# Static polarisability of zero-range bound states

## Statement

A particle of mass $m$ and charge $-e$ is bound to a fixed centre by a zero-range attraction, with binding energy

$$E_B=\frac{\hbar^2\kappa^2}{2m},\qquad \kappa>0 .$$

Its static dipole polarisability is

$$\alpha_{1D}=\frac54\,\frac{m e^2}{\hbar^2\kappa^4}=\frac{5}{16}\,\frac{e^2\hbar^2}{m E_B^2}$$

for the delta well in one dimension, and

$$\alpha_{3D}=\frac14\,\frac{m e^2}{\hbar^2\kappa^4}=\frac{1}{16}\,\frac{e^2\hbar^2}{m E_B^2}$$

for the s-wave zero-range state in three dimensions. At fixed mass and charge both scale as $E_B^{-2}$. At equal $m$ and $\kappa$ the one-dimensional value is five times the three-dimensional one.

## Premises and conventions

**Field and polarisability.** SI units are used, and $e>0$ is the elementary charge. A uniform static field of strength $F$ points along $+x$ in one dimension and along $+z$ in three. The perturbation is therefore $V=eFx$ or $V=eFz$. The polarisability is defined by the second-order term of the Rayleigh–Schrödinger expansion in $F$,

$$E_2=-\tfrac12\,\alpha F^2 .$$

**One dimension.** The unperturbed Hamiltonian is

$$H_0=-\frac{\hbar^2}{2m}\frac{d^2}{dx^2}-g\,\delta(x),\qquad g>0 .$$

Wave functions are continuous at $x=0$, and their slope jumps by $-(2mg/\hbar^2)\psi(0)$. The normalised bound state is

$$\psi_0(x)=\sqrt{\kappa}\,e^{-\kappa|x|},\qquad \kappa=\frac{mg}{\hbar^2},$$

because its slope jumps by $-2\kappa\psi_0(0)$.

**Three dimensions.** For $r>0$ the particle is free. The interaction is the boundary condition $(r\psi)'/(r\psi)\to-\kappa$ as $r\to0$, imposed on the s-wave. Partial waves with $l\ge1$ are those of the free particle, regular at the origin. The normalised bound state is

$$\psi_0(r)=\frac{u_0(r)}{\sqrt{4\pi}\,r},\qquad u_0(r)=\sqrt{2\kappa}\,e^{-\kappa r}.$$

In both cases $E_0=-E_B$.

## Proof

### Step 1: the Dalgarno–Lewis equation

Insert $\psi=\psi_0+\psi_1+\psi_2+\dots$ and $E=E_0+E_1+E_2+\dots$ into $(H_0+V)\psi=E\psi$, and collect equal powers of $F$. The first two orders are

$$(H_0-E_0)\psi_1=(E_1-V)\psi_0,$$

$$(H_0-E_0)\psi_2=(E_1-V)\psi_1+E_2\psi_0 .$$

Project each equation on $\psi_0$. The left sides vanish because $H_0$ is self-adjoint and $H_0\psi_0=E_0\psi_0$. The first order gives $E_1=\langle\psi_0|V|\psi_0\rangle$, which is zero because $\psi_0$ is even under inversion and $V$ is odd. What remains is

$$(H_0-E_0)\psi_1=-V\psi_0,\qquad E_2=\langle\psi_0|V|\psi_1\rangle .$$

The source $V\psi_0$ is odd, so $\psi_1$ can be chosen odd. An admixture of $\psi_0$ in $\psi_1$ would not change $E_2$, since $\langle\psi_0|V|\psi_0\rangle=0$. Below,

$$\lambda=\frac{2meF}{\hbar^2}.$$

### Step 2: first-order function in one dimension

An odd continuous function vanishes at $x=0$, so the delta term does not act on $\psi_1$ and the slope of $\psi_1$ is continuous there. For $x>0$ the equation of Step 1, multiplied by $-2m/\hbar^2$, reads

$$\psi_1''-\kappa^2\psi_1=\lambda x\,\psi_0 .$$

Set $\psi_1=f\psi_0$. With $\psi_0'=-\kappa\psi_0$ and $\psi_0''=\kappa^2\psi_0$ this becomes

$$f''-2\kappa f'=\lambda x .$$

The trial function $f=ax^2+bx$ gives

$$2a-2\kappa b-4\kappa a\,x=\lambda x .$$

Hence $a=-\lambda/(4\kappa)$ and $b=a/\kappa$, so that

$$f(x)=-\frac{\lambda}{4\kappa}\left(x^2+\frac{x}{\kappa}\right),\qquad x>0 .$$

The homogeneous solutions for $\psi_1$ are $e^{\kappa x}$, which is not normalisable, and $e^{-\kappa x}$, which violates $\psi_1(0)=0$. Neither may be added. The odd continuation to $x<0$ has continuous value and slope at the origin, as required.

### Step 3: energy in one dimension

The product $x f\psi_0^2$ is even, so the integral is twice that over $x>0$:

$$E_2=2eF\kappa\int_0^\infty x f(x)\,e^{-2\kappa x}\,dx
=-\frac{eF\lambda}{2}\int_0^\infty\left(x^3+\frac{x^2}{\kappa}\right)e^{-2\kappa x}\,dx .$$

Using $\int_0^\infty x^n e^{-2\kappa x}dx=n!/(2\kappa)^{n+1}$,

$$E_2=-\frac{eF\lambda}{2\kappa^4}\left(\frac38+\frac14\right)
=-\frac{5}{16}\frac{eF\lambda}{\kappa^4}
=-\frac58\,\frac{me^2F^2}{\hbar^2\kappa^4}.$$

Comparison with $E_2=-\frac12\alpha F^2$ gives $\alpha_{1D}=\frac54\,me^2/(\hbar^2\kappa^4)$.

### Step 4: first-order function in three dimensions

The source is proportional to $z=r\cos\theta$ times an s-wave, hence it is a p-wave. Write

$$\psi_1=\frac{w(r)}{\sqrt{4\pi}\,r}\cos\theta .$$

The zero-range condition does not act for $l=1$. The centrifugal term contributes $-2w/r^2$, and the radial equation is

$$w''-\frac{2}{r^2}w-\kappa^2w=\lambda r\,u_0 .$$

With $w=g_1u_0$ it becomes

$$g_1''-2\kappa g_1'-\frac{2}{r^2}g_1=\lambda r .$$

For $g_1=ar^2$ the first and third terms cancel, $2a-2a=0$, and the second gives $-4\kappa a\,r=\lambda r$. Therefore

$$w(r)=-\frac{\lambda}{4\kappa}\,r^2u_0(r).$$

The homogeneous solution that decays at infinity is $e^{-\kappa r}\left(1+1/(\kappa r)\right)$. It behaves as $1/r$ near the origin, so $\int w^2dr$ diverges there and the solution is excluded. The second independent solution, $e^{\kappa r}\left(1-1/(\kappa r)\right)$, grows at infinity and is excluded too.

### Step 5: energy in three dimensions

The angular average of $\cos^2\theta$ is $1/3$, so

$$E_2=\frac{eF}{3}\int_0^\infty r\,u_0\,w\,dr
=-\frac{eF\lambda}{6}\int_0^\infty r^3e^{-2\kappa r}\,dr .$$

The integral equals $6/(2\kappa)^4=3/(8\kappa^4)$, which gives

$$E_2=-\frac{eF\lambda}{16\kappa^4}=-\frac18\,\frac{me^2F^2}{\hbar^2\kappa^4},
\qquad \alpha_{3D}=\frac14\,\frac{me^2}{\hbar^2\kappa^4}.$$

### Step 6: scaling with the binding energy

From $\kappa^2=2mE_B/\hbar^2$ follows $\kappa^4=4m^2E_B^2/\hbar^4$. Substitution gives

$$\frac{me^2}{\hbar^2\kappa^4}=\frac{e^2\hbar^2}{4mE_B^2},$$

and the factors $\frac54$ and $\frac14$ turn into the $\frac5{16}$ and $\frac1{16}$ of the statement. $\blacksquare$

## Second derivation: sum over continuum states

Expanding $\psi_1$ in the eigenfunctions of $H_0$ turns the result of Step 1 into

$$\alpha=2e^2\int_0^\infty\frac{|d(k)|^2}{E_k-E_0}\,dk,\qquad E_k-E_0=\frac{\hbar^2(k^2+\kappa^2)}{2m},$$

where $d(k)$ is the matrix element of $x$ or $z$ between $\psi_0$ and the continuum state of wavenumber $k$. By parity and angular momentum, the states that contribute are the odd ones in one dimension and the p-waves with $m_l=0$ in three. Both sets are free-particle states, normalised here to $\delta(k-k')$.

**One dimension.** The odd states are $\sin(kx)/\sqrt\pi$, and

$$d(k)=2\sqrt{\frac{\kappa}{\pi}}\int_0^\infty x\sin(kx)\,e^{-\kappa x}dx
=\sqrt{\frac{\kappa}{\pi}}\,\frac{4k\kappa}{(k^2+\kappa^2)^2}.$$

Hence

$$\alpha_{1D}=\frac{64\,me^2\kappa^3}{\pi\hbar^2}\int_0^\infty\frac{k^2\,dk}{(k^2+\kappa^2)^5}
=\frac{64\,me^2\kappa^3}{\pi\hbar^2}\cdot\frac{5\pi}{256\,\kappa^7}=\frac54\,\frac{me^2}{\hbar^2\kappa^4}.$$

**Three dimensions.** The radial functions are $\sqrt{2/\pi}\,k\,j_1(kr)$, and the angular factor is $1/\sqrt3$. With $\int_0^\infty r^2j_1(kr)e^{-\kappa r}dr=2k/(k^2+\kappa^2)^2$,

$$|d(k)|^2=\frac{16\,\kappa k^4}{3\pi(k^2+\kappa^2)^4},$$

$$\alpha_{3D}=\frac{64\,me^2\kappa}{3\pi\hbar^2}\int_0^\infty\frac{k^4\,dk}{(k^2+\kappa^2)^5}
=\frac{64\,me^2\kappa}{3\pi\hbar^2}\cdot\frac{3\pi}{256\,\kappa^5}=\frac14\,\frac{me^2}{\hbar^2\kappa^4}.$$

Both integrals over $k$ are beta functions: $\frac12B(\frac32,\frac72)=5\pi/256$ and $\frac12B(\frac52,\frac52)=3\pi/256$.

The contribution $d\alpha/dk$ of the continuum states to the polarisability, in units of $me^2/(\hbar^2\kappa^5)$, is plotted against $k/\kappa$ at equal $m$ and $\kappa$ for the two cases. The areas under the curves are the factors $\frac54$ and $\frac14$. The one-dimensional curve has its high maximum at $k=\kappa/2$, while the p-wave curve in three dimensions starts more slowly, as $k^4$, and reaches a much lower maximum at $k=$ 0.82 $\kappa$.

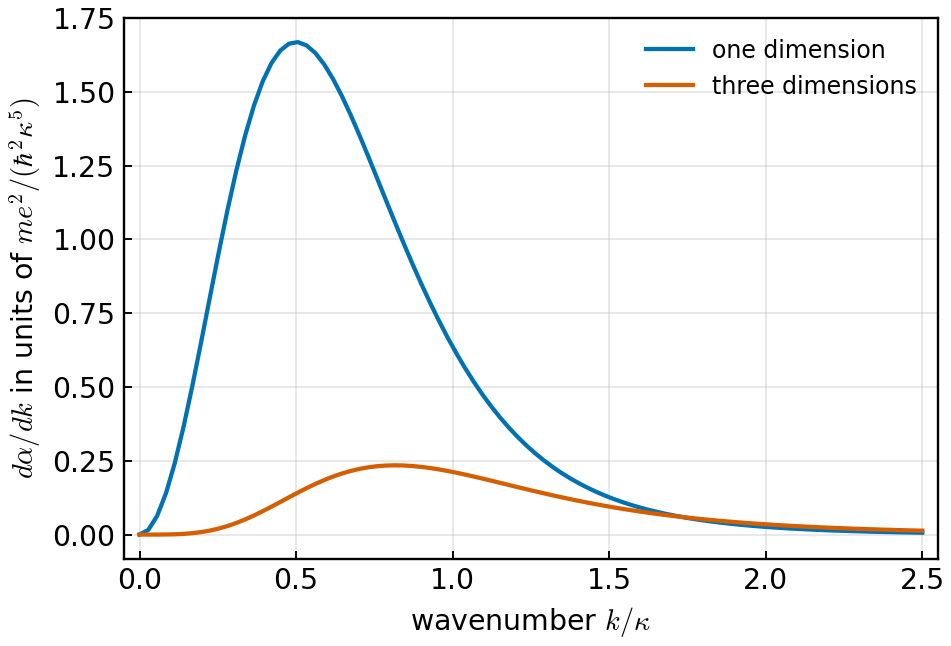

## Numerical illustration: a delta hydrogen atom in a semiconductor

The one-dimensional delta hydrogen atom is the Hamiltonian $H_0$ of the delta well. Its natural atomic units are the length $\hbar^2/(mg)=1/\kappa$ and the energy $mg^2/\hbar^2=2E_B$. The corresponding unit of polarisability is $e^2/(2E_B\kappa^2)$.

Consider a conduction electron in a model semiconductor, bound to a thin attractive layer that is represented by $-g\,\delta(x)$, with $x$ along the layer normal. The effective mass is uniform and isotropic, so motion in the layer plane separates and adds an energy independent of $F$. The assumed effective mass is 0.1 electron masses, and the assumed binding energy is 20 meV. The field inside the semiconductor is 5000 V/cm along the layer normal.

1. The decay length is $1/\kappa=\hbar/\sqrt{2mE_B}=$ 4.36 nm.
2. The polarisability along the normal is $\alpha_{1D}=\frac54\,me^2/(\hbar^2\kappa^4)=$ 595 $e\,\mathrm{nm^2/V}$.
3. In the atomic units of this delta atom, $\alpha_{1D}=$ 1.25.
4. The second-order shift $-\frac12\alpha_{1D}F^2$ lowers the level by 0.0744 meV.